# Choice of A for the closed-shell test without augmentation

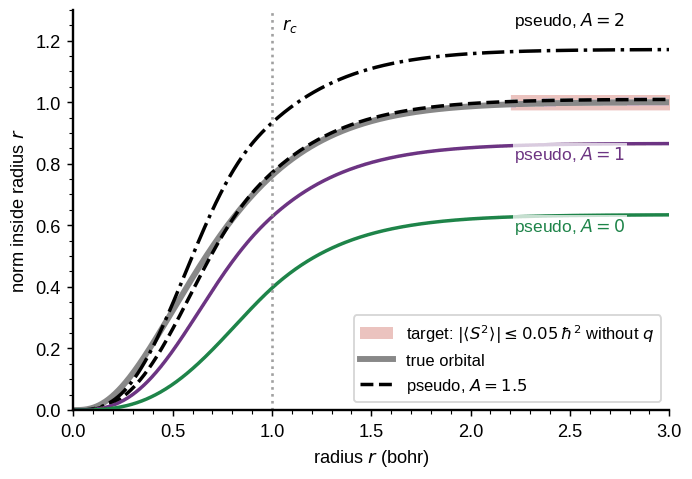

Hi Tomasz,

Use $A=1.5\ \mathrm{bohr}^{-3/2}$ for the test orbital. Of the four settings drawn, it is the only one whose curve ends in the red band, so it is the only one that keeps the false $\langle S^2\rangle$ within $0.05\,\hbar^2$ while your script still lacks the augmentation term $q$ (true minus pseudo overlap inside the sphere).

The test case is a model closed shell: one up and one down electron in the same fixed hydrogen-like 1s orbital, with exponent $2\ \mathrm{bohr}^{-1}$. Inside $r_c=1$ bohr the orbital is replaced by a parabola matched in value and slope, plus $A(1-r^2)^2$ with $r$ in bohr. That extra term vanishes at $r_c$ together with its slope, so you can change $A$ without spoiling the matching.

**Why the plateau decides**

For one electron of each spin, $\langle S^2\rangle=\hbar^2(1-|O|^2)$, where $O$ is the up–down overlap. Here both electrons share one orbital, so without $q$ the script uses the pseudo norm $m$ as the overlap and reports

$$\langle S^2\rangle_{\text{false}}=\hbar^2(1-m^2).$$

The value of $m$ is the height at which each curve levels off on the right. Near $m=1$, an error in the norm counts about twice, which is why a tolerance of $\pm0.05\,\hbar^2$ gives a band only about $\pm0.025$ high.

Read the purple plateau and put it into the formula: you'll find a false contamination about five times your limit. The dash-dotted curve fails on the other side. Its norm is too large, so the script would report a clearly negative $\langle S^2\rangle$, which no state can have.

**How exactly you must set it**

From the purple plateau to the dashed one, the norm rises by about 0.14. From the dashed to the dash-dotted one, it rises by about 0.16. Each step is 0.5 in $A$, so near the dashed curve the slope is about 0.30 per unit of $A$.

The dashed curve levels off at about 1.01, and the band runs from 0.975 to 1.025. That leaves

- upward: $0.015/0.30\approx0.05$ in $A$
- downward: $0.035/0.30\approx0.12$ in $A$

The usable window is therefore about 1.4 to 1.55, and 1.5 sits nearer its upper end. Rounding up to 1.6 would put you outside.

At $A=1.5$ the script should return about $1-1.01^2\approx-0.02$, in units of $\hbar^2$. If it stops on negative values, take $A=1.45$ instead. The same slope puts the norm near 0.995 and the result near $+0.01\,\hbar^2$.

**If you want to retune it for another orbital**

You can do the comparison at the dotted line and skip the tail. Beyond $r_c$ the true and pseudo orbitals are identical, so every curve gains the same amount from there on. Check it with green and grey: their vertical separation at $r_c$ is the one they still have at 3 bohr. The condition to solve for $A$ is thus equal norm *inside the sphere*, which is the usual norm-conservation condition.

Don't match at a smaller radius. The dash-dotted curve meets the grey one well inside the sphere and still ends far too high. The dashed curve meets it at about 0.8 bohr, and before that it runs visibly lower. So with $A=1.5$ the pseudo-orbital holds nearly the right charge in the sphere, but too little of it close to the nucleus. That is good enough for this overlap; it doesn't make the pseudo density a substitute for the true one in quantities that depend on where the charge sits.

**Where the setting stops being useful**

Please keep this choice to the closed-shell test. In an open shell the up and down orbitals differ, and correct norms don't guarantee a correct overlap between them. In one example built from plain parabolic pseudo waves, both pseudo norms are exactly one without $q$, yet the formula gives $0.077\,\hbar^2$ where the true value is $0.165\,\hbar^2$. More than half of the real contamination has gone missing, and a norm check would have raised no alarm.

Once $q$ is in the script, all four curves give zero for this closed shell, because $q$ supplies exactly the difference between each pseudo norm and the true one. You can then choose $A$ for smoothness alone. It also gives you a sharper test of the new code: run it at $A=0$ and $A=2$, where the uncorrected errors are large and have opposite signs. Both results must come out as zero.

So: 1.5 for now, and free choice after the $q$ term is in.

Best,
Noor